Critical supersaturation for a large extrinsic stacking fault

An extrinsic stacking fault is a piece of extra atomic layer inside a crystal. It grows by taking up self-interstitials, which are atoms of the host element in excess of the lattice sites, and it shrinks by giving them off. We derive the interstitial concentration at which a large fault does neither, and then the direction in which the fault moves on each side of that concentration. At each paragraph marked "Predict", write down an answer before you read on.

Premises and conventions

P1. The crystal. It has the diamond structure with cube edge a: two face-centred cubic lattices, the second shifted from the first by (a/4)(1, 1, 1), with 8 atoms in the cubic cell. The absolute temperature T is uniform. No stress is applied, so no external work is done when the crystal changes its volume. Boltzmann's constant is k_B.

P2. The zero of free energy. Every free energy is an excess over that of the same number of atoms in the perfect crystal. An atom built into a flat, unreacting surface extends the perfect crystal and therefore has zero excess free energy. The equilibrium concentration of a point defect is its concentration in equilibrium with such a surface.

P3. The fault. Along a 〈111〉 direction the crystal is a stack of double layers, which take three lateral positions in the order ABCABC. The fault is a disc of radius r made of one additional double layer, so that the order through the disc is ABCBABC. Its rim is a dislocation, called a Frank partial. The disc has a free energy G > 0 per area, and the rim has a free energy λ > 0 per length, the line tension. Both are values at the temperature T and are independent of r. The disc keeps its shape and its stacking order, and it holds so many atoms that r can be treated as continuous.

P4. The interstitials. They are dilute, do not interact with one another, and occupy a fixed set of equivalent sites. Their concentration is C_I and its equilibrium value is C_I,eq. We call the ratio

S = C_I/C_I,eq

the supersaturation. In this convention equilibrium is S = 1, and the relative excess of interstitials is S − 1.

P5. The supply. A surface reaction, such as oxidation or nitridation, enters the model through the value at which it holds S. This value is constant in time and uniform up to the rim, so the interstitials act as a reservoir.

P6. The exchange. The fault gains and loses atoms at its rim, one at a time. A unit length of rim captures interstitials at the rate w_I S, where the constant w_I > 0 is the capture rate at S = 1. It emits them at a rate that does not depend on S. When rim and reservoir are in equilibrium, the two rates are equal, by the principle of detailed balance. Vacancies are left out until Step 6.

Step 1. Count the inserted atoms

The fault energy is given per area, but the fault grows atom by atom. To connect the two we need n_F, the number of inserted atoms per area.

Predict: how does n_F scale with a? To find the prefactor, decide how thick a slab of perfect crystal corresponds to one double layer.

The sites of the first face-centred cubic lattice are (a/2)(i, j, k), where i, j and k are integers with an even sum. They therefore lie on the planes x + y + z = pa, with p any integer. The plane x + y + z = s has the signed distance s/√3 from the origin, so neighbouring planes of this lattice are separated by

d = a/√3.   (1)

The shift (a/4)(1, 1, 1) adds 3a/4 to x + y + z. The planes of the second lattice thus lie a distance 3d/4 beyond those of the first, and the gaps in the whole stack alternate between 3d/4 and d/4. Each closely spaced pair of planes is one double layer, and there is one double layer in each period d.

A slab of thickness d holds 8/a³ atoms per volume. Multiplying this density by the thickness gives

n_F = (8/a³)(a/√3) = 8/(√3 a²).   (2)

We can check the count within the plane. One (111) plane of either lattice is a triangular net spanned by the vectors (a/2)(1, −1, 0) and (a/2)(0, 1, −1). Their cross product is (a²/4)(1, 1, 1), so the cell of the net has the area √3 a²/4. A double layer has two atoms on this area, one from each lattice. That gives 2/(√3 a²/4) = 8/(√3 a²), in agreement with (2). If your answer was half of this, you counted one plane of the pair.

A fault of radius r therefore contains

N = π r² n_F   (3)

inserted atoms.

Step 2. Find the free energy that one interstitial carries

Let m interstitials be spread over M sites. Let g_I be the free energy needed to take an atom from the surface of P2 and put it on one specified interstitial site. It includes the change in vibrational entropy, but not the entropy of choosing the site.

Predict: when one interstitial leaves the reservoir, does the free energy of the reservoir fall by g_I, or by some other amount? Test your answer on the case S = 1.

There are M!/[m!(M − m)!] arrangements, and by P4 they all have the same energy. Boltzmann's entropy formula gives the free energy of the interstitials as

F_I(m) = m g_I − k_B T ln{M!/[m!(M − m)!]}.   (4)

The chemical potential μ_I is the change in F_I when one interstitial is added. Going from m to m + 1 multiplies the number of arrangements by (M − m)/(m + 1), so

μ_I = F_I(m + 1) − F_I(m) = g_I + k_B T ln[(m + 1)/(M − m)].

For a large, dilute population, 1 ≪ m ≪ M, the argument of the logarithm becomes m/M. This equals C_I/C_site, where C_site is the number of interstitial sites per volume. Hence

μ_I = g_I + k_B T ln(C_I/C_site).   (5)

In equilibrium with the surface, moving an atom between the surface and the interstitial population leaves the total free energy unchanged. By P2 the atom has zero excess free energy at the surface, so μ_I = 0 in that state:

0 = g_I + k_B T ln(C_I,eq/C_site).   (6)

Subtracting (6) from (5) removes both g_I and C_site:

μ_I = k_B T ln S.   (7)

The reservoir thus gives up k_B T ln S with each interstitial that it loses. At S = 1 it gives up nothing, because the formation term and the entropy of arrangement cancel in (6).

Step 3. Balance the fault against the reservoir

By P3 the free energy of the fault is

F_F = π r² G + 2π r λ.   (8)

To build the fault we take N atoms from the reservoir, whose free energy falls by N μ_I. The total change in free energy is Φ = F_F − N μ_I. Inserting (3), (7) and (8),

Φ(r) = π r² (G − n_F k_B T ln S) + 2π r λ.   (9)

The first term grows as r² and the second as r. In this step and the next we keep the area term alone, and this is what we mean by a large fault. Step 5 restores the rim term and proves that its share of the free energy per added atom vanishes as r grows.

Predict: is a large fault stationary at S = 1, where the interstitials are in equilibrium with the surface? If not, on which side of 1 does the stationary value lie?

One more atom enlarges the fault by the area 1/n_F. The cost of this area is the chemical potential of an atom in the large fault,

μ_F = G/n_F.   (10)

Moving one atom from the reservoir into the fault therefore changes the total free energy by

ΔΦ = μ_F − μ_I = G/n_F − k_B T ln S.   (11)

The fault and the reservoir are in equilibrium when this transfer changes nothing. Setting ΔΦ = 0 and calling the solution S_c gives k_B T ln S_c = G/n_F, or

S_c = exp[G/(n_F k_B T)] = exp[√3 a² G/(8 k_B T)].   (12)

The second form follows from (2). The exponent is a pure number, since G/n_F and k_B T are both energies. Because G is positive, S_c is greater than 1. An atom in the fault has more free energy than an atom in the perfect crystal, so a higher concentration is needed to keep it there.

With (12), equation (11) takes the form

ΔΦ = −k_B T ln(S/S_c).   (13)

Adding an atom lowers the free energy for S > S_c. Removing one lowers it for S < S_c.

Step 4. Find the direction and speed of the motion

Equation (13) tells us which way is downhill. To obtain a speed we need the capture and emission rates of P6. The capture rate per length is w_I S, and we write e_I for the emission rate per length.

Predict: is e_I a new, independent parameter, or is it already fixed by what we know?

It is fixed. At S = S_c the rim and the reservoir are in equilibrium, so detailed balance requires

e_I = w_I S_c.   (14)

By P6 the emission rate does not depend on S, so (14) holds at other values of S as well. The rim has the length 2πr, and the net rate at which the fault gains atoms is

dN/dt = 2π r w_I (S − S_c).   (15)

Differentiating (3) gives a second expression for the same rate, dN/dt = 2π r n_F dr/dt. The factor 2πr cancels when we equate the two, leaving

dr/dt = (w_I/n_F)(S − S_c).   (16)

The large fault grows for S > S_c, is stationary at S = S_c, and shrinks for S < S_c. Its radius changes linearly in time, because the right side of (16) contains neither r nor t. The coefficient w_I sets the speed and has no influence on the threshold.

We can check that this motion agrees with the second law. The free energy changes at the rate ΔΦ times dN/dt, and (13) and (15) give

dΦ/dt = −2π r w_I k_B T (S − S_c) ln(S/S_c).   (17)

The factors S − S_c and ln(S/S_c) have the same sign. Thus Φ decreases during growth and during shrinkage, and it is constant at S = S_c.

Predict: the surface reaction stops, and S returns to 1. What happens to a large fault that has already formed?

Putting S = 1 in (16) gives dr/dt = −(w_I/n_F)(S_c − 1), which is negative, so the fault shrinks. It also shrinks throughout the interval 1 < S < S_c, although the crystal then holds more interstitials than in equilibrium.

Step 5. Restore the rim

A growing disc lengthens its rim, and the new length costs free energy.

Predict: does this raise or lower the threshold? If a fault of finite radius is stationary and is then made slightly larger, does it return to its former size?

The chemical potential of an atom in a finite fault is dF_F/dN. From (8), dF_F/dr = 2π r G + 2πλ, and from (3), dN/dr = 2π r n_F. Their ratio is

μ_F(r) = (G + λ/r)/n_F.   (18)

Equating this to k_B T ln S gives the supersaturation S_r at which a fault of radius r is stationary:

S_r = exp[(G + λ/r)/(n_F k_B T)] = S_c exp(ℓ/r),   (19)

where we have introduced the length

ℓ = λ/(n_F k_B T).   (20)

The rim raises the threshold. As r → ∞, the term λ/r in (18) tends to zero and S_r tends to S_c from above, which justifies the omission made in Step 3. We can also say how large is large. For a chosen tolerance ε > 0, the condition S_r ≤ (1 + ε) S_c is equivalent to ℓ/r ≤ ln(1 + ε), that is, to

r ≥ ℓ/ln(1 + ε).   (21)

The detailed-balance argument of Step 4 applies at each radius, with S_r in place of S_c. It gives

dr/dt = (w_I/n_F)[S − S_c exp(ℓ/r)].   (22)

For S ≤ S_c the bracket is negative at every finite radius, so every finite fault shrinks. For S > S_c the bracket vanishes at one radius,

r* = ℓ/ln(S/S_c).   (23)

The bracket increases with r. Faults larger than r* therefore grow, and smaller ones shrink, so the stationary state is unstable. The free energy says the same: by (12), (20) and (23), the derivative of (9) is dΦ/dr = 2πλ(1 − r/r*), and Φ has a maximum at r*. As S falls towards S_c, the radius r* increases without bound. Thus S_c is the lower limit of the supersaturations at which a fault of some size can grow.

The limit S_c survives if we relax P3 and let the rim energy per length grow logarithmically, as λ + λ_1 ln(r/r_1), with constants λ_1 and r_1. Differentiating 2πr times this expression replaces λ/r in (18) by [λ + λ_1 + λ_1 ln(r/r_1)]/r. This too tends to zero as r → ∞, so (12) is unchanged.

Step 6. Admit vacancies

Return to the large fault. Its rim can gain an atom in a second way, by taking one from a lattice site and so emitting a vacancy. In the reverse process it captures a vacancy and loses an atom. Let the vacancies obey premises like P4 to P6, with their own supersaturation S_V = C_V/C_V,eq and their own capture rate w_V S_V per length of rim. The counting of Step 2 then gives their chemical potential as μ_V = k_B T ln S_V.

Predict: at what value of S_V is the vacancy exchange in balance? Is it S_c?

Growth by this route creates both a piece of fault and a vacancy, so the two free energies add:

ΔΦ = G/n_F + k_B T ln S_V.   (24)

This vanishes at S_V = 1/S_c, which is an undersaturation. Detailed balance fixes the vacancy emission rate per length at w_V/S_c. Vacancy emission adds atoms to the fault and vacancy capture removes them, so (16) becomes

dr/dt = [w_I (S − S_c) + w_V (1/S_c − S_V)]/n_F.   (25)

Now add the premise that the recombination of an interstitial with a vacancy, and its reverse, are in equilibrium. Recombination restores the perfect crystal, so μ_I + μ_V = 0, which means S S_V = 1. Then 1/S_c − S_V = 1/S_c − 1/S = (S − S_c)/(S S_c), and (25) factorises:

dr/dt = (S − S_c)[w_I + w_V/(S S_c)]/n_F.   (26)

The square bracket is positive. The vacancies increase the speed of growth and of shrinkage, and they leave the threshold at S_c. It also follows that a surface reaction which injects vacancies, making S_V > 1, makes S = 1/S_V < 1 < S_c and shrinks the fault.

Predict: suppose instead that the vacancies are held at S_V = 1, whatever the value of S. Is the fault still stationary at S_c?

It is not. With S_V = 1 the right side of (25) vanishes at

S = S_c + (w_V/w_I)(1 − 1/S_c),   (27)

which exceeds S_c. Here a net capture of interstitials makes up for a net capture of vacancies, and the stationary value depends on the ratio of the rate coefficients.

The result and its premises

A large extrinsic {111} fault, with free energy G per area and n_F = 8/(√3 a²) inserted atoms per area, is stationary at

S_c = exp[G/(n_F k_B T)].

It grows for S > S_c and shrinks for S < S_c. This holds for a diamond-structure crystal at uniform temperature and without applied stress, with dilute point defects whose concentrations are held fixed up to the rim. The fault either exchanges no vacancies or exchanges vacancies that satisfy S S_V = 1. At finite radius the threshold is S_c exp(ℓ/r), which is within the fraction ε of S_c when (21) holds.

Numerical illustration

Take a silicon fault with the given energy G = 0.07 J/m² at 1000 °C, that is, T = 1273.15 K. We describe the crystal by a model with an assumed cube edge a = 0.54 nm and an assumed line tension λ = 30 eV/nm, and we leave out vacancy exchange. The numbers that follow belong to this model.

Equations (1) and (2) give the thickness of the inserted double layer and the number of its atoms per area:

d = 0.312 nm,
n_F = 1.58 × 10¹⁹ m⁻².

The cost per inserted atom, from (10), and the thermal energy are

G/n_F = 27.6 meV,
k_B T = 109.7 meV.

Predict: must the interstitial concentration be doubled to make a large fault grow, or is less enough?

The exponent in (12) is the ratio of these two energies, 0.251. It is smaller than ln 2, so less than a doubling is enough:

S_c = exp(0.251) = 1.286.

The concentration must exceed its equilibrium value by more than 28.6 percent. The line tension does not enter this number. The cube edge enters through ln S_c ∝ a², so an edge larger by a factor of 1.01 would give S_c = 1.292.

Predict: which way does a large fault move at S = 1, at S = 1.2 and at S = 1.5?

Equation (11) gives the free energy change per added atom, and (16) gives the velocity of the rim in units of w_I/n_F.

At S = 1: ΔΦ = 27.6 meV and the velocity is −0.286. The fault shrinks.
At S = 1.2: ΔΦ = 7.58 meV and the velocity is −0.0858. The fault shrinks, in spite of the excess of interstitials.
At S = 1.5: ΔΦ = −16.9 meV and the velocity is 0.214. The fault grows.

It remains to find which faults count as large. The assumed line tension gives ℓ = 17.3 nm by (20). At S = 1.5, equation (23) then gives r* = 112 nm. A fault of radius 50 nm has the threshold S_r = 1.82 and shrinks at this supersaturation, while one of radius 500 nm has S_r = 1.33 and grows. With the tolerance ε = 0.01, condition (21) reads r ≥ 1730 nm. Every fault of the model that is at least this large is stationary at a supersaturation within that fraction of S_c = 1.286.

The supersaturation S_r at which a fault is stationary, from (19), is plotted against the radius r for G = 0.07 J/m² at 1000 °C, with the assumed a = 0.54 nm and λ = 30 eV/nm. Faults grow above the curve and shrink below it, and the curve falls towards S_c as r increases. The level S = 1.5 crosses it at r* = 112 nm, whereas a level at or below S_c never meets it, so that faults of every size shrink there.

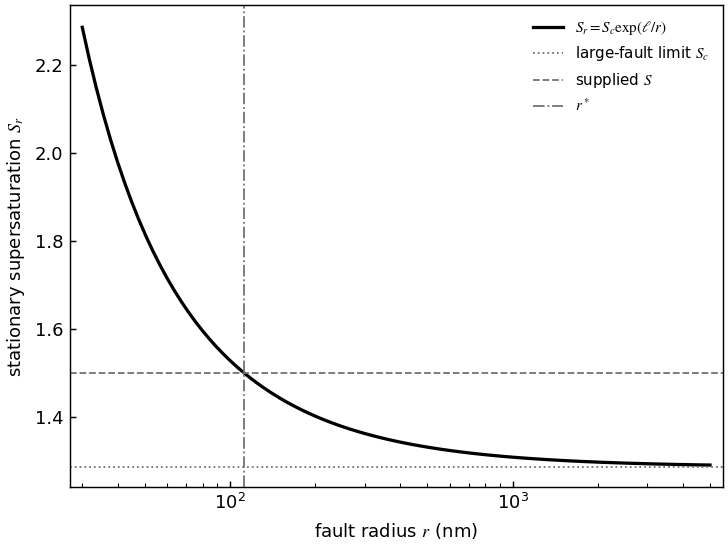

